# The Fuchs stability ratio for slow coagulation

Brownian spheres that stick on contact coagulate at a rate set by the diffusion of their separation through the pair potential. The stationary solution of this diffusion problem gives the rate constant as $k=k_{\mathrm S}/W$, where $k_{\mathrm S}$ belongs to freely diffusing spheres and the stability ratio $W$ is a single integral over the potential and the hydrodynamic mobility.

## Premises and conventions

Identical rigid spheres of radius $a$ are dispersed in a Newtonian solvent of viscosity $\eta$ at temperature $T$, and $\beta=1/k_{\mathrm B}T$. Unaggregated spheres, called singlets, have number density $n$ and volume fraction $\phi=4\pi a^3n/3$. For a pair, $r$ is the distance between the centres, $h=r-2a$ is the gap between the surfaces, and $u=h/a$. The derivation holds under five premises.

1. The dispersion is dilute and coagulation is at an early stage. Encounters involve two singlets at a time, and encounters with aggregates are left out.
2. The motion is overdamped. The solvent obeys the Stokes equations with no slip at the surfaces, and there is no imposed flow or external field.
3. The spheres interact through a central potential $U(r)$ that vanishes at infinity. The ions are in equilibrium at each separation, so they contribute to $U$ and leave the friction unchanged.
4. A pair that reaches the gap $\delta$ is bound irreversibly and is removed from the population of singlets. The limit $\delta\to0$ is taken at the end.
5. The distribution of separations is stationary on the time scale on which $n$ changes.

## Diffusion of the separation

An isolated sphere has the Stokes mobility $\mu_0=1/(6\pi\eta a)$. Let two spheres be pushed apart by opposite forces of magnitude $F$ along their line of centres. Because the Stokes equations are linear, the separation grows at a speed proportional to $F$, which we write as

$$
\dot r=2\mu_0\,G(r)\,F. \tag{1}
$$

This defines the hydrodynamic mobility factor $G$. Distant spheres move independently, each at speed $\mu_0F$, so $G\to1$ as $r\to\infty$.

Choose one singlet as the origin, and let $n\,g(r,t)$ be the mean density of other singlets at distance $r$ from it. By premises 2 and 3 the problem is spherically symmetric, and the current is radial. It consists of a diffusive part, with a coefficient $D(r)$ still to be found, and a drift given by Eq. (1) with $F=-U'(r)$:

$$
j=-n\left[D(r)\,\frac{\partial g}{\partial r}+2\mu_0G\,U'g\right].
$$

In thermal equilibrium $g\propto e^{-\beta U}$ and the current vanishes. Substituting $\partial g/\partial r=-\beta U'g$ shows that this requires the Einstein relation

$$
D(r)=D_0\,G(r),\qquad D_0=2\mu_0k_{\mathrm B}T=\frac{k_{\mathrm B}T}{3\pi\eta a}. \tag{2}
$$

Thus $D_0$ is twice the diffusion coefficient of one sphere. With Eq. (2), the two terms of the current combine into a single derivative:

$$
j=-nD_0G\left(\frac{\partial g}{\partial r}+\beta U'g\right)
=-nD_0\,G\,e^{-\beta U}\frac{\partial}{\partial r}\left(g\,e^{\beta U}\right). \tag{3}
$$

Outside the absorbing surface pairs are conserved, which gives the Smoluchowski equation

$$
n\,\frac{\partial g}{\partial t}=-\frac1{r^2}\frac{\partial}{\partial r}\left(r^2j\right). \tag{4}
$$

The boundary conditions are $g=0$ at $r=2a+\delta$, by premise 4, and $g\to1$ at infinity, where the positions are uncorrelated.

## The stationary flux and the stability ratio

By premise 5 the left side of Eq. (4) vanishes. The number of singlets that cross a sphere of radius $r$ inward per unit time, $J=-4\pi r^2j$, is then independent of $r$. Equation (3) becomes

$$
\frac{d}{dr}\left(g\,e^{\beta U}\right)=\frac{J}{4\pi nD_0}\,\frac{e^{\beta U}}{r^2G}.
$$

Integrate outward from the absorbing surface, where $g=0$:

$$
g(r)\,e^{\beta U(r)}=\frac{J}{4\pi nD_0}\int_{2a+\delta}^{r}\frac{e^{\beta U(r')}}{r'^2G(r')}\,dr'. \tag{5}
$$

As $r\to\infty$ the left side tends to 1, because $g\to1$ and $U\to0$. This fixes the flux. It is proportional to $n$, and we write $J=kn$, with

$$
k=4\pi D_0\left[\int_{2a+\delta}^{\infty}\frac{e^{\beta U}}{r^2G}\,dr\right]^{-1}. \tag{6}
$$

To turn the flux into a rate law, note that each of the $n$ singlets in unit volume is struck at the rate $J$. The product $nJ$ counts every collision twice, once for each partner, so doublets form at the rate $nJ/2$ per unit volume. Each collision removes two singlets. With $n_2$ the density of doublets,

$$
\frac{dn}{dt}=-kn^2,\qquad \frac{dn_2}{dt}=\frac k2\,n^2. \tag{7}
$$

In this convention $k$ is the rate constant for the loss of singlets. The total density $n+n_2$ falls with the constant $k/2$, and the initial time scale of coagulation is $t_{\mathrm c}=1/(kn)$.

As the reference case take spheres with no interaction before they touch, $U=0$ and $G=1$. For $\delta\to0$ the integral in Eq. (6) is $1/(2a)$, and Eq. (2) gives Smoluchowski's rate constant for fast coagulation,

$$
k_{\mathrm S}=8\pi aD_0=\frac{8k_{\mathrm B}T}{3\eta}. \tag{8}
$$

The radius cancels because the capture distance is proportional to $a$ and the diffusion coefficient to $1/a$. Dividing Eq. (8) by Eq. (6) and letting $\delta\to0$ gives the **Fuchs stability ratio**:

$$
\boxed{\;k=\frac{k_{\mathrm S}}{W},\qquad W=2a\int_{2a}^{\infty}\frac{e^{\beta U(r)}}{r^2\,G(r)}\,dr\;} \tag{9}
$$

The integrand is positive, so raising $U$ or lowering $G$ over any interval increases $W$ and slows coagulation.

For the reference case premise 5 can be expressed as a condition on the concentration. If $g=1$ at $t=0$, substitution verifies that Eq. (4) and its boundary conditions are satisfied by

$$
g=1-\frac{2a}{r}\,\operatorname{erfc}\frac{r-2a}{\sqrt{4D_0t}}.
$$

The flux at contact then gives $k(t)=k_{\mathrm S}\left[1+\sqrt{\tau/\pi t}\,\right]$, with $\tau=4a^2/D_0$. The transient has decayed for $t\gg\tau$. Since $\tau/t_{\mathrm c}=k_{\mathrm S}n\tau=24\phi$, this happens before $n$ has changed appreciably if $24\phi\ll1$. With a potential present, stationarity remains a premise.

## The mobility factor

The two limits of $G$ follow from Stokes flow. At large separation, a force $F$ on one sphere sets the fluid on its axis in motion at the speed $F/(4\pi\eta r)$, by the Oseen solution. The other sphere is carried by this flow, against the force that acts on it. Each sphere therefore moves at the speed $[\mu_0-1/(4\pi\eta r)]F$, and to first order in $a/r$

$$
G\simeq1-\frac{3a}{2r}\qquad(r\gg a). \tag{10}
$$

For $h\ll a$ we use lubrication theory. At distance $\rho$ from the axis the liquid film has the thickness $H=h+\rho^2/a$. When the spheres approach at the relative speed $v$, the volume $\pi\rho^2v$ must leave the circle of radius $\rho$ in unit time. It does so by plane Poiseuille flow under the excess pressure $p$:

$$
\pi\rho^2v=-2\pi\rho\,\frac{H^3}{12\eta}\frac{dp}{d\rho}.
$$

Hence $dp/d\rho=-6\eta v\rho/H^3$. Using $\rho\,d\rho=(a/2)\,dH$ and $p\to0$ far from the axis, we obtain the pressure and the force:

$$
p=\frac{3\eta va}{2H^2},\qquad F=\int_0^\infty2\pi\rho\,p\,d\rho=\frac{3\pi\eta a^2v}{2h}.
$$

Comparison with Eq. (1) gives

$$
G\simeq\frac{2h}{a}\qquad(h\ll a). \tag{11}
$$

For intermediate gaps we adopt the rational interpolation

$$
G=\frac{2u\,(3u+2)}{(6u+1)(u+2)}, \tag{12}
$$

which tends to $2u$ at small $u$ and to $1-3/(2u)$ at large $u$, in agreement with Eqs. (11) and (10). With $r=a(2+u)$, Eq. (9) becomes

$$
W=\int_0^\infty\frac{6u+1}{u\,(3u+2)(u+2)}\;e^{\beta U}\,du. \tag{13}
$$

Near contact the integrand is $e^{\beta U}/(4u)$. If $U$ stays finite there, the integral diverges logarithmically as $\delta\to0$, and $k\to0$: diffusion cannot drain the film between the spheres. A nonzero rate in this limit requires an attraction that makes $e^{\beta U}$ vanish at contact fast enough for the integral to converge.

## The DLVO potential

We take the Derjaguin–Landau–Verwey–Overbeek (DLVO) form $U=U_{\mathrm A}+U_{\mathrm R}$. For pairwise additive, nonretarded dispersion forces with Hamaker constant $A>0$, Hamaker's formula for equal spheres is

$$
U_{\mathrm A}=-\frac A6\,f(u),\qquad
f(u)=\frac{2}{u(4+u)}+\frac{2}{(2+u)^2}+\ln\frac{u(4+u)}{(2+u)^2}. \tag{14}
$$

As $u\to0$, $f\simeq1/(2u)$, so $U_{\mathrm A}\simeq-Aa/(12h)$. The Boltzmann factor then vanishes as $e^{-\beta A/12u}$, and Eq. (13) converges.

The repulsion comes from the diffuse double layers in a symmetric $z{:}z$ electrolyte of molar concentration $c$. Each ionic species has the bulk density $n_{\mathrm s}=N_{\mathrm A}c$. With $q$ the elementary charge, $\varepsilon_{\mathrm r}$ the relative permittivity of the solvent and $\psi$ the diffuse-layer potential of an isolated surface, define in SI units

$$
l_{\mathrm B}=\frac{\beta q^2}{4\pi\varepsilon_0\varepsilon_{\mathrm r}},\qquad
\kappa^2=8\pi l_{\mathrm B}z^2n_{\mathrm s},\qquad
\gamma=\tanh\frac{\beta zq\psi}{4}.
$$

Here $l_{\mathrm B}$ is the Bjerrum length and $1/\kappa$ the Debye length. In Poisson–Boltzmann theory, two weakly overlapping planar layers have the interaction free energy $w(h)=64\,n_{\mathrm s}k_{\mathrm B}T\gamma^2\kappa^{-1}e^{-\kappa h}$ per unit area. For $\kappa a\gg1$ the Derjaguin approximation converts this to the energy of two equal spheres, $U_{\mathrm R}=\pi a\int_h^\infty w\,dh'$. Carrying out the integral and eliminating $n_{\mathrm s}/\kappa^2$ gives

$$
\beta U_{\mathrm R}=B\,e^{-\kappa h},\qquad B=\frac{8a\gamma^2}{z^2l_{\mathrm B}}. \tag{15}
$$

We adopt Eqs. (14) and (15) at all gaps as the model potential, and we hold $\psi$ fixed when the salt concentration changes. Then $B$ is independent of $c$, and the salt acts through $\kappa\propto c^{1/2}$.

Three consequences follow from Eq. (13). First, since $U_{\mathrm R}>0$, the ratio $W$ exceeds the value $W_{\mathrm f}$ obtained with $U=U_{\mathrm A}$. Second, as $\kappa\to\infty$ the factor $e^{\beta U_{\mathrm R}}$ tends to 1 at every $h>0$ while staying below $e^B$, so $W\to W_{\mathrm f}$ by dominated convergence. The fast rate constant of the interacting spheres is therefore $k_{\mathrm f}=k_{\mathrm S}/W_{\mathrm f}$, and the stability ratio referred to this plateau is

$$
S=\frac{k_{\mathrm f}}{k}=\frac{W}{W_{\mathrm f}}>1. \tag{16}
$$

Third, differentiating under the integral sign, with $d\ln\kappa/d\ln c=1/2$, gives

$$
\frac{d\ln W}{d\ln c}=-\frac12\left\langle\kappa h\,Be^{-\kappa h}\right\rangle, \tag{17}
$$

where the average is weighted with the normalised integrand of Eq. (13). The right side is negative, so $W$ falls monotonically to its plateau as salt is added.

## A high barrier

Let $U$ have a maximum $U_{\mathrm m}$ at the gap $h_{\mathrm m}$, with $r_{\mathrm m}=2a+h_{\mathrm m}$ and $G_{\mathrm m}=G(r_{\mathrm m})$. Suppose that the peak of $e^{\beta U}$ is high enough to carry the integral in Eq. (9). Suppose also that it is narrow enough for $r^2G$ to be taken as constant across it, and for $U$ to be replaced by

$$
U\simeq U_{\mathrm m}-\tfrac12|U''_{\mathrm m}|\,(h-h_{\mathrm m})^2.
$$

Laplace's method then extends the Gaussian integral over the whole line and gives $W\simeq W_{\mathrm L}$, with

$$
W_{\mathrm L}=\frac{2a\,\ell}{r_{\mathrm m}^2G_{\mathrm m}}\,e^{\beta U_{\mathrm m}},\qquad
\ell=\sqrt{\frac{2\pi}{\beta|U''_{\mathrm m}|}}. \tag{18}
$$

The length $\ell$ is the effective width of the barrier. Three further substitutions reduce Eq. (18) to a rough estimate. Put $r_{\mathrm m}=2a$, as for a barrier close to the surface; put $G_{\mathrm m}=1$, which discards the hydrodynamic interaction; and put $\ell=1/\kappa$, the range of the repulsion. The result is

$$
W_0=\frac{e^{\beta U_{\mathrm m}}}{2\kappa a},\qquad
\frac{W_{\mathrm L}}{W_0}=\left(\frac{2a}{r_{\mathrm m}}\right)^2\frac{\kappa\ell}{G_{\mathrm m}}. \tag{19}
$$

The factor between the two can be found in closed form if the attraction is replaced by its near-contact limit. With $x=\kappa h$,

$$
\beta U=Be^{-x}-\frac Cx,\qquad C=\frac{\beta A\kappa a}{12}. \tag{20}
$$

The stationary points satisfy $Be^{-x}=C/x^2$, that is, $x^2e^{-x}=C/B$. The function $x^2e^{-x}$ rises to $4/e^2$ at $x=2$ and then falls, so there are two stationary points when $C/B<4/e^2$. Eliminating $B$ at either of them gives

$$
\beta U=\frac{C\,(1-x)}{x^2},\qquad
\frac{d^2(\beta U)}{dx^2}=-\frac{C\,(2-x)}{x^3}. \tag{21}
$$

The root $x_{\mathrm m}<2$ is thus the barrier, and the other root is a secondary minimum. By premise 4, a pair in that minimum does not count as coagulated.

Equation (21) gives $\kappa\ell=[2\pi x_{\mathrm m}^3/C(2-x_{\mathrm m})]^{1/2}$, and Eq. (11) gives $G_{\mathrm m}=2x_{\mathrm m}/\kappa a$. Inserting both in Eq. (18), with $r_{\mathrm m}=2a$, we find

$$
W_{\mathrm L}=\frac14\sqrt{\frac{2\pi x_{\mathrm m}}{C\,(2-x_{\mathrm m})}}\;e^{\beta U_{\mathrm m}},\qquad
\frac{W_{\mathrm L}}{W_0}=\sqrt{\frac{6\pi\,\kappa a\,x_{\mathrm m}}{\beta A\,(2-x_{\mathrm m})}}. \tag{22}
$$

Both $B$ and $C$ are proportional to $a$, so $x_{\mathrm m}$ does not depend on the radius. A positive barrier therefore grows in proportion to $a$, while $W_{\mathrm L}/W_0$ grows as $a^{1/2}$. The estimate $W_0$ gives the leading term $\beta U_{\mathrm m}$ of $\ln W$ for large spheres, and Eq. (18) supplies the prefactor.

## The critical coagulation concentration

We define the critical coagulation concentration $c_{\mathrm c}$ by $U_{\mathrm m}=0$, where the exponential factor in Eq. (18) equals 1. For the near-contact potential, Eq. (21) then requires $x_{\mathrm m}=1$, so that $B=eC$, with $e$ the base of natural logarithms. Solving for $\kappa$ and converting to a concentration gives

$$
\kappa_{\mathrm c}^{(0)}=\frac{96\,\gamma^2}{e\,\beta A\,z^2l_{\mathrm B}},\qquad
c_{\mathrm c}^{(0)}=\frac{1152\,\gamma^4}{\pi e^2N_{\mathrm A}\,(\beta A)^2\,l_{\mathrm B}^3\,z^6}. \tag{23}
$$

The superscript marks the use of Eq. (20). This concentration is independent of the radius, and it scales as $z^{-6}$ at fixed $\gamma$.

With the full attraction of Eq. (14), the conditions $U=0$ and $U'=0$ read $Be^{-\kappa au}=\beta Af/6$ and $\kappa aBe^{-\kappa au}=-\beta Af'/6$, where $f'=df/du$. Dividing the second by the first and substituting back gives

$$
\kappa a=-\frac{f'(u)}{f(u)},\qquad B\exp\frac{u\,f'(u)}{f(u)}=\frac{\beta A}{6}\,f(u). \tag{24}
$$

The second equation fixes the position of the barrier, and the first then fixes $\kappa$ and hence $c_{\mathrm c}$.

## Numerical illustration: a model hematite sol

Represent a hematite sol by spheres with an assumed radius of 50 nm, an assumed Hamaker constant of 4 × 10⁻²⁰ J and an assumed diffuse-layer potential of 40 mV. The solvent has an assumed relative permittivity of 80 and an assumed viscosity of 0.001 Pa s. It contains a 1:1 salt at 298 K, and the volume fraction of the spheres is 10⁻⁵. All the results below belong to this model.

These inputs give $\beta A$ = 9.72, $l_{\mathrm B}$ = 0.701 nm, $\gamma$ = 0.371 and $B$ = 78.5. Equation (8) gives $k_{\mathrm S}$ = 1.10 × 10⁻¹⁷ m³ s⁻¹, and the stationarity parameter of the reference case is $24\phi$ = 2.4 × 10⁻⁴.

Quadrature of Eq. (13) with the attraction alone gives $W_{\mathrm f}$ = 1.41. This exceeds 1, so the hydrodynamic resistance outweighs the acceleration by the attraction, and the plateau lies at $k_{\mathrm f}$ = 7.79 × 10⁻¹⁸ m³ s⁻¹.

Equation (24) gives $c_{\mathrm c}$ = 69.1 mol m⁻³, with the barrier at a gap of 1.34 nm. The closed form (23) gives the lower value 47.9 mol m⁻³. At this gap the full attraction is 0.82 times its near-contact form, so more screening is needed to bring the barrier down to zero.

The table uses the full potential of Eqs. (14) and (15) and the mobility factor of Eq. (12). The ratio $W$ comes from quadrature of Eq. (13), $W_{\mathrm L}$ from Eq. (18), $W_0$ from Eq. (19) and $S$ from Eq. (16). The fifth row is the critical concentration.

| $c$ (mol m⁻³) | $\kappa a$ | $\beta U_{\mathrm m}$ | $W$ | $W_{\mathrm L}$ | $W_0$ | $S$ |
|---|---|---|---|---|---|---|
| 30 | 28.2 | 11.94 | 1.80 × 10⁴ | 1.77 × 10⁴ | 2720 | 1.28 × 10⁴ |
| 40 | 32.6 | 7.87 | 318 | 310 | 40.0 | 226 |
| 50 | 36.4 | 4.66 | 14.8 | 13.0 | 1.44 | 10.5 |
| 60 | 39.9 | 2.03 | 2.44 | 0.979 | 0.0950 | 1.74 |
| 69.1 | 42.8 | 0 | 1.56 | 0.136 | 0.0117 | 1.11 |
| 100 | 51.5 | -5.12 | 1.41 | 0.00108 | 5.78 × 10⁻⁵ | 1.00 |

In the first two rows $W_{\mathrm L}$ agrees with the quadrature to within 5 percent, while $W_0$ is too small by factors of 6.6 and 8.0. Equation (19) shows where the difference arises. In the second row $\kappa\ell$ = 0.38 and $1/G_{\mathrm m}$ = 21: the barrier is narrower than a Debye length, but the reduced mobility in the gap more than compensates. In the last three rows $W_{\mathrm L}$ lies below the lower bound $W_{\mathrm f}$. The peak no longer carries the integral there, and the rate has to be taken from Eq. (13).

Over what range of salt concentration can the barrier formulas replace the full integral? The figure shows $W$, $W_{\mathrm L}$ and $W_0$ against $c$ on logarithmic axes for the model sol, with $a$ = 50 nm and $\psi$ = 40 mV held fixed. The Laplace result $W_{\mathrm L}$ follows the steep fall of $W$ up to about 50 mol m⁻³, while $W_0$ is too small throughout; near $c_{\mathrm c}$ the full ratio levels off towards $W_{\mathrm f}$, and both approximations continue to fall.

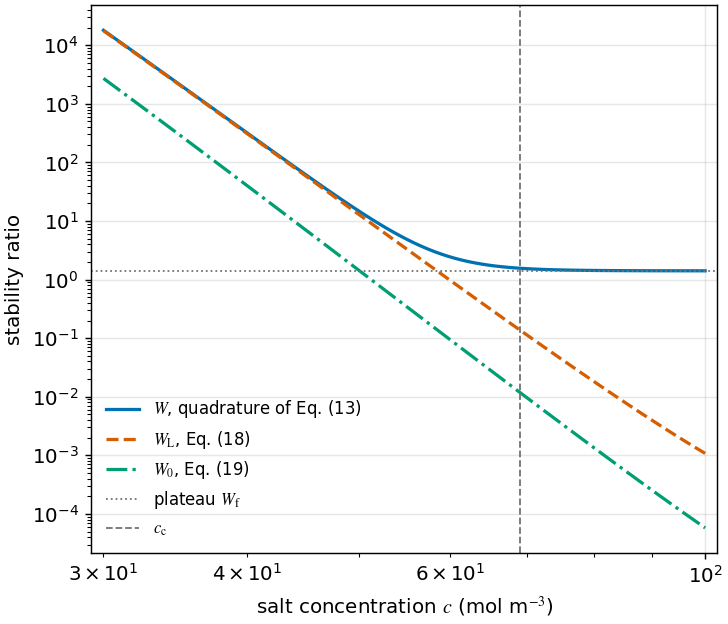

At 40 mol m⁻³, Eq. (17) gives the slope $d\ln W/d\ln c$ = −14.1, and the coagulation time is $t_{\mathrm c}=W/(k_{\mathrm S}n)$ = 1520 s. Lowering the salt concentration to 30 mol m⁻³ lengthens this time to 8.60 × 10⁴ s. Raising it to $c_{\mathrm c}$ shortens the time to 7.44 s, and further salt cannot bring it below the plateau value of 6.72 s.